# One wall coordinate and a negative permittivity

**Student:** You claim that a ferroelectric film with mobile stripe domains has a negative permittivity. A film has thousands of walls, and each one moves. What is the smallest model in which I can check the claim?

**Lecturer:** One coordinate. Take a model film of a tetragonal ferroelectric, thickness $d=$ 30 nm, polar axis $c$ along the film normal $z$. It holds 180-degree stripes with polarization $+P_s$ and $-P_s$, each of width $w=$ 5 nm at rest. Let the up stripes grow to $w(1+m)$ and the down stripes shrink to $w(1-m)$. The period $2w$ stays fixed, and $m$ is the single mechanical variable.

**Student:** You have forced all the walls to march together. Isn't that cheating?

**Lecturer:** At given $m$ the pattern repeats with period $2w$ and is mirror symmetric about the centre of every stripe. So the forces on all walls are equal in size, and they all act to widen the up stripes or all to narrow them. If the force along $m$ vanishes, it vanishes on every wall. The one-coordinate solution is therefore an equilibrium of the full array.

**Student:** And the remaining premises?

**Lecturer:** These:

- The walls are flat, thin, vertical and unpinned, and their energy per area does not depend on $m$.
- Inside a domain the material responds linearly, with relative permittivity $\varepsilon_c$ along $z$ and $\varepsilon_a$ in the plane. I assume $\varepsilon_c=$ 50 and $\varepsilon_a=$ 100 at the fixed, elevated temperature of the film.
- Above and below lie layers of permittivity 1, each of thickness $L=$ 20 nm, and then flat electrodes. There is no free charge between the electrodes.

I use SI units. $D$ and $E$ are the $z$ components of displacement and field in the film, averaged along the film plane. The quantity we want is $\varepsilon_{\rm eff}=D/(\varepsilon_0E)$ for small $D$.

## The energy of the one coordinate

**Student:** Where does the energy come from, if the walls are free?

**Lecturer:** From the bound charge $\pm P_s$ on the film surfaces. Put $x=0$ at the centre of an up stripe. The charge on the top surface is

$$\sigma(x)=P_s m+\sum_{n\ge1}\sigma_n\cos k_nx,\qquad \sigma_n=\frac{4P_s}{n\pi}\sin\frac{n\pi(1+m)}{2},\qquad k_n=\frac{n\pi}{w}.$$

The bottom surface carries the opposite charge. The average part, $P_sm$, belongs to the uniform field. The harmonics make the stray field.

**Student:** Then you have infinitely many field modes, not one coordinate.

**Lecturer:** The field has no freedom of its own, because $m$ fixes every $\sigma_n$. For one harmonic the potential inside is proportional to $\sinh(\kappa_nz)$, with $z$ measured from mid-film and $\kappa_n=k_n\sqrt{\varepsilon_a/\varepsilon_c}$. Outside it falls to zero at the electrode. Gauss's law at the surface then gives the surface amplitude

$$\phi_n=\frac{\sigma_n}{\varepsilon_0k_n\left[\coth(k_nL)+s\coth(\kappa_nd/2)\right]},\qquad s=\sqrt{\varepsilon_a\varepsilon_c}.$$

When film and surroundings are thick compared with the stripes, both hyperbolic cotangents tend to 1. For the numbers here, this replacement changes the small-$m$ curvature of the stray energy by a fraction below 10⁻⁶.

Each surface contributes half the average of $\sigma\phi$. The two together store, per film area,

$$U(m)=\frac12\sum_n\sigma_n\phi_n=\frac{8P_s^2w}{\pi^3\varepsilon_0(1+s)}\,g(m),\qquad g(m)=\sum_{n\ge1}\frac{1}{n^3}\sin^2\frac{n\pi(1+m)}{2}.$$

**Student:** A series is not a closed form.

**Lecturer:** Its second derivative is. With $\sin^2\theta=(1-\cos2\theta)/2$,

$$g''(m)=\frac{\pi^2}{2}\sum_{n\ge1}\frac{(-1)^n}{n}\cos(n\pi m)=-\frac{\pi^2}{2}\ln\left(2\cos\frac{\pi m}{2}\right),\qquad |m|<1.$$

At $m=0$ this is $-(\pi^2/2)\ln2$. So

$$U''(0)=-\frac{4P_s^2w\ln2}{\pi\varepsilon_0(1+s)}.$$

The equal-stripe state sits at a maximum of the stray energy.

## The response

**Student:** A maximum! Then the walls run away, and there is no permittivity to speak of.

**Lecturer:** You have left out the uniform field. Hold the charge on the electrodes fixed, which fixes $D$. In the film

$$D=\varepsilon_0\varepsilon_cE+P_sm,$$

and the part of the energy per area that depends on $m$ is

$$F(m)=\frac{d\,(D-P_sm)^2}{2\varepsilon_0\varepsilon_c}+U(m).$$

The cross terms between the uniform field and the harmonics average to zero over a period. Setting $F'(m)=0$ gives

$$P_s\,d\,E=U'(m).$$

For small $m$ the right side is $U''(0)\,m$, which yields

$$P_sm=-\varepsilon_0\chi E,\qquad \chi=\frac{\pi(1+s)\,d}{4w\ln2}.$$

Insert this in the expression for $D$:

$$\boxed{\;\varepsilon_{\rm eff}=\varepsilon_c-\frac{\pi\left(1+\sqrt{\varepsilon_a\varepsilon_c}\right)d}{4w\ln2}\;}$$

This is the result of our model when film and surroundings are thick compared with the stripes, and it came from one coordinate.

**Student:** Numbers, please. And you never told me $P_s$.

**Lecturer:** It cancels: the wall force $P_sdE$ and the polarization $P_sm$ bring one power each, and the stray energy brings two. For the model film $s=$ 70.7 and $\chi=$ 488, so $\varepsilon_{\rm eff}=$ −438.

**Student:** I still don't see why the field should point the wrong way.

**Lecturer:** Look at the polarization. At fixed $D$ the walls settle at

$$\frac{P_sm}{D}=\frac{\chi}{\chi-\varepsilon_c},$$

which is 1.114 here. The walls overshoot: the stray energy falls as they move, so they go on until $P_sm$ exceeds $D$. The difference $D-P_sm$ is then negative, and so is $E$.

## Is it stable?

**Student:** My runaway objection still stands. You found a stationary point. Is it a minimum?

**Lecturer:** Differentiate $F$ twice:

$$F''(0)=\frac{P_s^2d}{\varepsilon_0}\left(\frac1{\varepsilon_c}-\frac1\chi\right).$$

This is positive if $\chi>\varepsilon_c$, which is the condition $\varepsilon_{\rm eff}<0$. At fixed charge, the coordinate $m$ is stable at zero when the permittivity is negative.

**Student:** So if $\chi<\varepsilon_c$, the formula gives a harmless positive value?

**Lecturer:** It gives a positive number that describes no stable response. Then $F''(0)<0$, and the equal-stripe state is a maximum even at fixed charge.

**Student:** What if I fix the voltage instead?

**Lecturer:** If you could hold the film's own average field $E$ fixed, the stiffness along $m$ would be $U''(0)$, which is negative. There your objection is right. But a voltage $V$ between the electrodes is shared with the surroundings. With $H=2L$,

$$V=Ed+\frac{HD}{\varepsilon_0}\quad\Rightarrow\quad E=\frac{V-HP_sm/\varepsilon_0}{d+H\varepsilon_c}.$$

The force along $m$ is $P_sdE-U'(m)$. Its negative derivative at $m=0$ is the stiffness

$$\frac{P_s^2d}{\varepsilon_0}\left(\frac{H}{d+H\varepsilon_c}-\frac1\chi\right).$$

Our surroundings total $H=$ 40 nm and are thick enough for this $\chi$ to hold. The first term in the bracket is then 0.0197, and $1/\chi$ is 0.00205. The stiffness is positive, so the stack is stable along $m$.

**Student:** And its total capacitance?

**Lecturer:** Positive. Per area it is

$$C=\frac{\varepsilon_0}{H+d/\varepsilon_{\rm eff}}.$$

This is 1.0017 times $\varepsilon_0/H$, the value for the surroundings alone. Inserting the film raises the capacitance, because its term in the denominator is negative.

## Can the model be smaller still?

**Student:** You kept every harmonic. Suppose I keep just the first, $n=1$.

**Lecturer:** Then $g(m)$ becomes $\cos^2(\pi m/2)$, whose curvature at zero is $-\pi^2/2$. The factor $\ln2$ is replaced by 1:

$$\varepsilon_{\rm eff}^{(1)}=\varepsilon_c-\frac{\pi(1+s)\,d}{4w}.$$

You have a negative permittivity from one coordinate and one field mode, but with the wrong coefficient.

**Student:** So the second harmonic repairs it?

**Lecturer:** It overcorrects. It adds $\sin^2(\pi m)/8$ to $g$. This term is zero for equal stripes and grows as the walls move, so it opposes the motion of the walls away from $m=0$. The curvature becomes $-\pi^2/4$, and $\ln2$ is replaced by $1/2$. In general, $N$ harmonics replace it by the partial sum $1-\frac12+\frac13-\dots\pm\frac1N$.

| Harmonics kept | Factor in place of $\ln2$ | $\varepsilon_{\rm eff}$ of the model film |
|---|---|---|
| first | 1 | −288 |
| first two | 1/2 | −626 |
| all | $\ln2$ | −438 |

The terms alternate in sign and shrink, so successive partial sums enclose $\ln2$. The first two rows therefore bracket the last. Cutting harmonics keeps the sign in this film and loses the coefficient. The smallest model that gives the full result has one wall coordinate and the complete field that follows from it.

## Beyond small signals

**Student:** Does the sign survive a large wall shift?

**Lecturer:** We have $U''(m)$ in closed form, so we can answer. From $P_sdE=U'(m)$ and the expression for $D$, the differential permittivity in the thick limit is

$$\frac{1}{\varepsilon_0}\frac{dD}{dE}=\varepsilon_c-\frac{\pi(1+s)\,d}{4w\,\ln\left[2\cos(\pi m/2)\right]}.$$

At $m=1/2$ the logarithm is $\frac12\ln2$. The wall term has doubled, and the value is −925.

**Student:** More negative, then. Where does it end?

**Lecturer:** At $|m|=2/3$, where $2\cos(\pi m/2)=1$ and the logarithm vanishes. There $dE/dm=0$, so the field has reached its largest opposing value. Beyond that point the logarithm is negative and the differential permittivity is positive. With the period fixed, the negative branch of this film spans $|m|<2/3$.

How far can the walls move before the opposing field stops growing? The plot shows the film field $E$, scaled by $P_s/\varepsilon_0$, against $m$ in the thick limit, with $d=$ 30 nm, $w=$ 5 nm, $\varepsilon_c=$ 50 and $\varepsilon_a=$ 100 held fixed. Between the two marked shifts $E$ falls as $m$ rises; beyond them the opposing field weakens again and returns to zero as $|m|$ approaches 1.

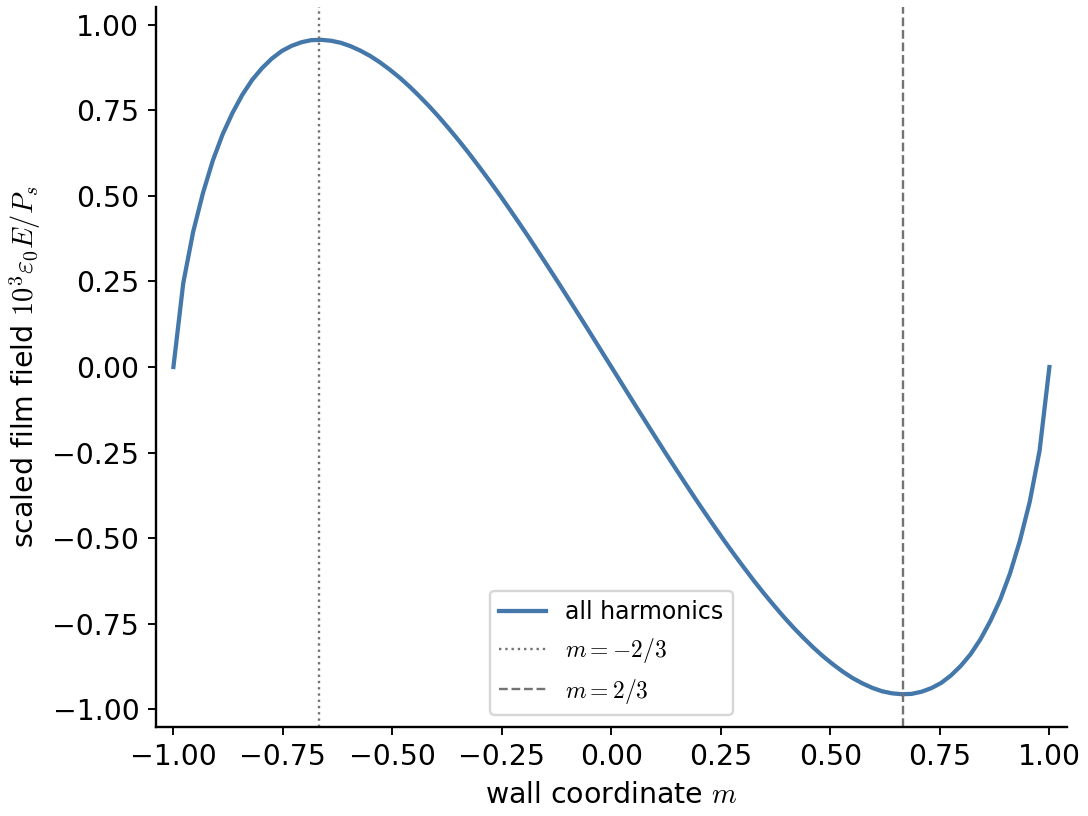

**Student:** So the negative sign needs no strange material, just a stray energy that drops when the stripes become unequal.

**Lecturer:** Yes, together with a uniform-field energy stiff enough to hold the walls in place. The first gives $E$ its reversed sign, and the second makes the state a minimum at fixed charge.